# Can the valley wave vector and the well width be read off one valley-splitting resonance?

## Question

I am working with a two-valley model of a silicon quantum well. The conduction band has minima at $\pm k_0$ along the growth axis $z$, and the composition of the well oscillates along $z$ with period $\lambda$. I have the valley splitting $E_v$ for seven wells that differ in $\lambda$ and in nothing else. The values are made up for the exercise and rounded as readings would be.

| $\lambda$ (nm) | $E_v$ (meV) |
|---|---|
| 0.290 | 0.058 |
| 0.300 | 0.196 |
| 0.310 | 0.351 |
| 0.320 | 0.404 |
| 0.330 | 0.330 |
| 0.340 | 0.212 |
| 0.350 | 0.089 |

Each splitting has an independent random error with standard deviation $\sigma$ = 0.005 meV. All splittings also share an unknown zero offset, with standard uncertainty 0.004 meV. The periods have no scatter, but they share a scale error with standard uncertainty 0.5 %. The three kinds of error are independent and have zero mean.

Can I get the amplitude of the oscillating potential, $k_0$ and the well width from this one curve? Is the resonant period midway between the two periods at half maximum? And how do the errors carry through to the results?

## Answer

All three parameters follow from the curve: its height gives the amplitude, its position gives $k_0$, and its width gives the width of the well. The line is symmetric in $1/\lambda$, so the resonant period is the harmonic mean of the half-maximum periods, which lies below their midpoint.

### 1. The line shape

The results hold under these premises.

1. The well occupies $-L/2<z<L/2$, has hard walls and carries no electric field. Its lowest envelope function is $\psi(z)=\sqrt{2/L}\,\cos(\pi z/L)$.
2. The two valley states are $\psi(z)e^{\pm ik_0z}$ and are taken as orthogonal. The cell-periodic parts of the Bloch functions are set to one.
3. The composition produces the potential $V(z)=A\cos(qz+\varphi)$, with $q=2\pi/\lambda$ and $A>0$. It is treated to first order, within these two states.
4. The walls confine the envelope but add no coupling between the valleys.

The two diagonal elements of $V$ are equal, because both states have the density $\psi^2$. The eigenvalues of the $2\times2$ matrix therefore differ by $E_v=2|\Delta|$, where

$$\Delta=\int_{-L/2}^{L/2}\psi^2(z)\,V(z)\,e^{-2ik_0z}\,dz .$$

To evaluate this we need the Fourier transform of $\psi^2=[1+\cos(2\pi z/L)]/L$. For a wave number $\kappa$, and with $y=\kappa L/2$, the constant and the two exponentials in the cosine give

$$\int_{-L/2}^{L/2}\psi^2e^{i\kappa z}dz=\frac{\sin y}{y}+\frac{\sin(y+\pi)}{2(y+\pi)}+\frac{\sin(y-\pi)}{2(y-\pi)} .$$

Since $\sin(y\pm\pi)=-\sin y$, the three terms combine into the even function

$$f(y)=\frac{\sin y}{y\,(1-y^2/\pi^2)}, \tag{1}$$

which is continued by its limits at $y=0$ and $y=\pm\pi$. Splitting $V$ into two exponentials then gives

$$\Delta=\frac A2\left[e^{i\varphi}f(y)+e^{-i\varphi}f(\tilde y)\right],\qquad y=\frac{(q-2k_0)L}{2},\quad \tilde y=\frac{(q+2k_0)L}{2}.$$

Near $q=2k_0$ we drop the second term. By the triangle inequality and $|\sin\tilde y|\le1$, this changes $E_v$ by at most

$$\frac{A}{\tilde y\,(\tilde y^2/\pi^2-1)}\qquad(\tilde y>\pi), \tag{2}$$

a bound that we evaluate after the fit. The line shape is then

$$E_v=A\,|f(y)|,\qquad y=\pi L\left(\frac1\lambda-\frac1{\lambda_0}\right),\qquad \lambda_0=\frac{\pi}{k_0}. \tag{3}$$

The phase $\varphi$ has dropped out, so a fit of (3) says nothing about it. A constant overlap factor between the cell-periodic parts would multiply $\Delta$, and its modulus would be contained in the inferred $A$.

### 2. Reading the parameters off the curve

Euler's product for the sine turns (1) into

$$f(y)=\prod_{n=2}^{\infty}\left(1-\frac{y^2}{n^2\pi^2}\right),$$

because the denominator cancels the factor with $n=1$. For $0<y<2\pi$ every factor is positive and decreasing. The central lobe thus falls monotonically from $f(0)=1$ to its first zeros at $y=\pm2\pi$, and the peak has height $A$ and lies at $\lambda=\lambda_0$.

Next put $y=\pi+t$ in (1):

$$f(\pi+t)=\frac{\sin t}{2t\,(1+t/\pi)(1+t/2\pi)}=\frac12-\frac{3t}{4\pi}+O(t^2).$$

Hence

$$f(\pm\pi)=\frac12,\qquad f'(\pm\pi)=\mp\frac{3}{4\pi}. \tag{4}$$

The half-maximum periods $\lambda_\pm$, at $y=\pm\pi$, obey $1/\lambda_\pm=1/\lambda_0\pm1/L$. In words, the splitting is halved when the well holds one period more or one period fewer than at resonance. Solving for the parameters gives

$$\frac1{\lambda_0}=\frac12\left(\frac1{\lambda_+}+\frac1{\lambda_-}\right),\qquad \frac1L=\frac12\left(\frac1{\lambda_+}-\frac1{\lambda_-}\right). \tag{5}$$

I take the maximum in your table to be the central lobe. The largest reading gives a first estimate of $A$, namely 0.404 meV. Interpolating linearly in $1/\lambda$ to half that height gives $\lambda_+$ = 0.3004 nm and $\lambda_-$ = 0.3408 nm. Equation (5) then yields $\lambda_0$ = 0.3193 nm and $L$ = 5.07 nm as starting values.

### 3. Using all seven readings

The random errors are equal and independent, so we weight the readings $E_i$ equally and minimise

$$\chi^2=\frac1{\sigma^2}\sum_i r_i^2,\qquad r_i=E_i-Af(y_i),\qquad y_i=\left(\frac{\pi}{\lambda_i}-k_0\right)L .$$

The modulus in (3) is left out because $f$ is positive on the central lobe. Order the parameters as $p=(A,k_0,L)$. With $\partial y/\partial k_0=-L$ and $\partial y/\partial L=y/L$, row $i$ of the Jacobian of the model is

$$J_i=\left(f(y_i),\;-ALf'(y_i),\;\frac{A\,y_i}{L}f'(y_i)\right). \tag{6}$$

At the minimum $J^{\mathsf T}r=0$. A small step $\delta p$ changes the residuals to $r-J\,\delta p$, so the step that meets this condition in the linearised model is

$$\delta p=G\,r,\qquad G=(J^{\mathsf T}J)^{-1}J^{\mathsf T}. \tag{7}$$

This is the Gauss–Newton step. Three such steps from the starting values give

- $A$ = 0.4013 meV,
- $k_0$ = 9.8485 nm⁻¹, that is, $\lambda_0$ = 0.31899 nm,
- $L$ = 5.033 nm.

A fourth step would move each parameter by less than a thousandth of its random error, which is derived in section 4. The fitted line compares with the readings as follows.

| $\lambda$ (nm) | $y/\pi$ | fit (meV) | residual (meV) |
|---|---|---|---|
| 0.290 | 1.58 | 0.0528 | 0.0052 |
| 0.300 | 1.00 | 0.2010 | -0.0050 |
| 0.310 | 0.46 | 0.3500 | 0.0010 |
| 0.320 | -0.05 | 0.4007 | 0.0033 |
| 0.330 | -0.53 | 0.3346 | -0.0046 |
| 0.340 | -0.97 | 0.2083 | 0.0037 |
| 0.350 | -1.40 | 0.0909 | -0.0019 |

All seven points have $|y|<2\pi$, in agreement with the premise that they lie on the central lobe. The bound (2) is largest at the longest period, where it is 4.7 × 10⁻⁶ meV, less than a hundredth of $\sigma$.

### 4. How the random errors carry through

Let the readings differ from the true line by a vector $\delta E$, and the fitted parameters from the true ones by $\delta p$. To first order in the errors, $r=\delta E-J\,\delta p$, and the condition $J^{\mathsf T}r=0$ gives

$$\delta p=G\,\delta E. \tag{8}$$

For the random errors $\langle\delta E\,\delta E^{\mathsf T}\rangle$ is $\sigma^2$ times the unit matrix, so the covariance matrix of the parameters is

$$C=\sigma^2GG^{\mathsf T}=\sigma^2(J^{\mathsf T}J)^{-1}. \tag{9}$$

The residuals are $(1-JG)\,\delta E$. The matrix $1-JG$ is an orthogonal projector of trace $7-3=4$, so the random errors give $\chi^2$ an expectation value of 4. The fit has $\chi^2$ = 4.1.

Equation (8) has a closed form for three readings: $E_0$ at the peak and $E_\pm$ at $y=\pm\pi$. Inserting (4) into (6) gives

$$\delta E_0=\delta A,\qquad \delta E_\pm=\frac{\delta A}{2}\pm\frac{3}{4}\,\frac{AL\,\delta k_0}{\pi}-\frac{3}{4}\,\frac{A\,\delta L}{L}.$$

The difference of the two flank equations isolates $k_0$, and their sum isolates $L$:

$$\delta k_0=\frac{2\pi}{3}\,\frac{\delta E_+-\delta E_-}{AL},\qquad \frac{\delta L}{L}=\frac{2}{3}\,\frac{\delta E_0-\delta E_+-\delta E_-}{A}. \tag{10}$$

Adding the independent errors in quadrature, we find

$$\sigma_A=\sigma,\qquad \frac{\sigma_{k_0}}{k_0}=\frac{2\sqrt2}{3}\,\frac{\lambda_0}{L}\,\frac{\sigma}{A},\qquad \frac{\sigma_L}{L}=\frac{2}{\sqrt3}\,\frac{\sigma}{A}. \tag{11}$$

The relative error of $k_0$ is smaller than that of $L$ by the factor $\sqrt{2/3}\,\lambda_0/L$, and your well holds $L/\lambda_0$ = 15.8 resonant periods. The errors of $A$ and $L$ both contain $\delta E_0$, which gives them a correlation coefficient of $1/\sqrt3$. A peak reading that is too high raises the half-maximum level, so the line appears narrower and the well wider.

With the fitted parameters, the two calculations give these random errors.

| quantity | three readings, (10) and (11) | seven readings, (9) |
|---|---|---|
| $\sigma_A$ (meV) | 0.0050 | 0.0034 |
| $\sigma_{k_0}$ (nm⁻¹) | 0.0073 | 0.0051 |
| $\sigma_L$ (nm) | 0.072 | 0.048 |
| correlation of $A$ and $L$ | 0.58 | 0.55 |

### 5. The shared errors

**Zero offset.** If every reading is too high by $b$, all components of $\delta E$ equal $b$. For three readings, (10) gives $\delta k_0=0$ and $\delta L/L=-\frac{2}{3}\,\frac{b}{A}$, together with $\delta A=b$. The raised line appears broader, so the well appears narrower. For your seven readings and $b$ = 0.004 meV, equation (8) gives $\delta A$ = 0.0036 meV and $\delta L$ = -0.046 nm.

**Scale of the periods.** Suppose the true periods are $1+\eta$ times the listed ones. Multiplying $\lambda_0$ and $L$ by the same factor leaves every $y_i$ in (3) unchanged. The true $\lambda_0$ and $L$ are therefore $1+\eta$ times the fitted ones, while $A$ and all residuals stay the same. The value of $\chi^2$ cannot reveal this error.

The three sources are independent, so their variances add. Errors of $k_0$ convert to errors of the period through $\delta\lambda_0/\lambda_0=-\delta k_0/k_0$.

| standard uncertainty of | random | offset | scale | total |
|---|---|---|---|---|
| $A$ (meV) | 0.0034 | 0.0036 | 0 | 0.0050 |
| $\lambda_0$ (nm) | 1.7 × 10⁻⁴ | 7.1 × 10⁻⁶ | 0.0016 | 0.0016 |
| $L$ (nm) | 0.048 | 0.046 | 0.025 | 0.071 |

The scale error is the largest contribution for $\lambda_0$ and the smallest for $L$. The parameters of the model well are

- **amplitude:** $A$ = 0.401 ± 0.005 meV,
- **resonant period:** $\lambda_0$ = 0.3190 ± 0.0016 nm,
- **valley wave vector:** $k_0$ = 9.85 ± 0.05 nm⁻¹,
- **well width:** $L$ = 5.03 ± 0.07 nm.

### 6. What the narrow well does to the line

From $\lambda_\pm=\lambda_0L/(L\pm\lambda_0)$, the full width at half maximum and the displacement of the midpoint are

$$\lambda_--\lambda_+=\frac{2\lambda_0^2L}{L^2-\lambda_0^2},\qquad \frac{\lambda_++\lambda_-}{2}-\lambda_0=\frac{\lambda_0^3}{L^2-\lambda_0^2}.$$

Both grow as the well narrows. For your well the width is 0.0406 nm, or 12.7 % of $\lambda_0$. Taking the midpoint would overestimate $\lambda_0$ by 0.0013 nm, which is 7.8 times its random error.

The line falls more slowly towards long periods than towards short ones, because it is symmetric in $1/\lambda$ rather than in $\lambda$. The figure shows your seven readings together with (3) for the fitted values $A$ = 0.401 meV, $\lambda_0$ = 0.3190 nm and $L$ = 5.03 nm. The curve reaches half its height at $\lambda_+$, which lies 0.0190 nm below $\lambda_0$, and at $\lambda_-$, which lies 0.0216 nm above it.

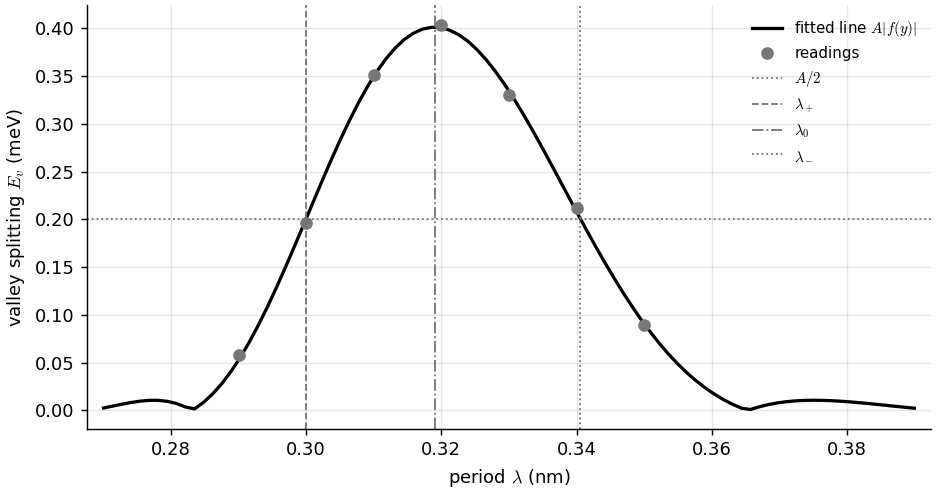

A well twice as wide would have half the line width in $1/\lambda$. With the same $A$ and $\sigma$, and three readings at its peak and half-maximum points, (11) gives half the random error in $k_0$ and the same relative random error in $L$. The scale contribution to the error of $k_0$ would be unchanged.

Finally, the fit predicts the first zeros of (3), at $1/\lambda_z=k_0/\pi\pm2/L$. Their errors follow from

$$\delta\lambda_z=-\lambda_z^2\left(\frac{\delta k_0}{\pi}\mp\frac{2\,\delta L}{L^2}\right)$$

and the covariance (9). On the period scale of your table, and with the random errors quoted, the splitting (3) vanishes at 0.2831 ± 0.0003 nm and at 0.3653 ± 0.0005 nm.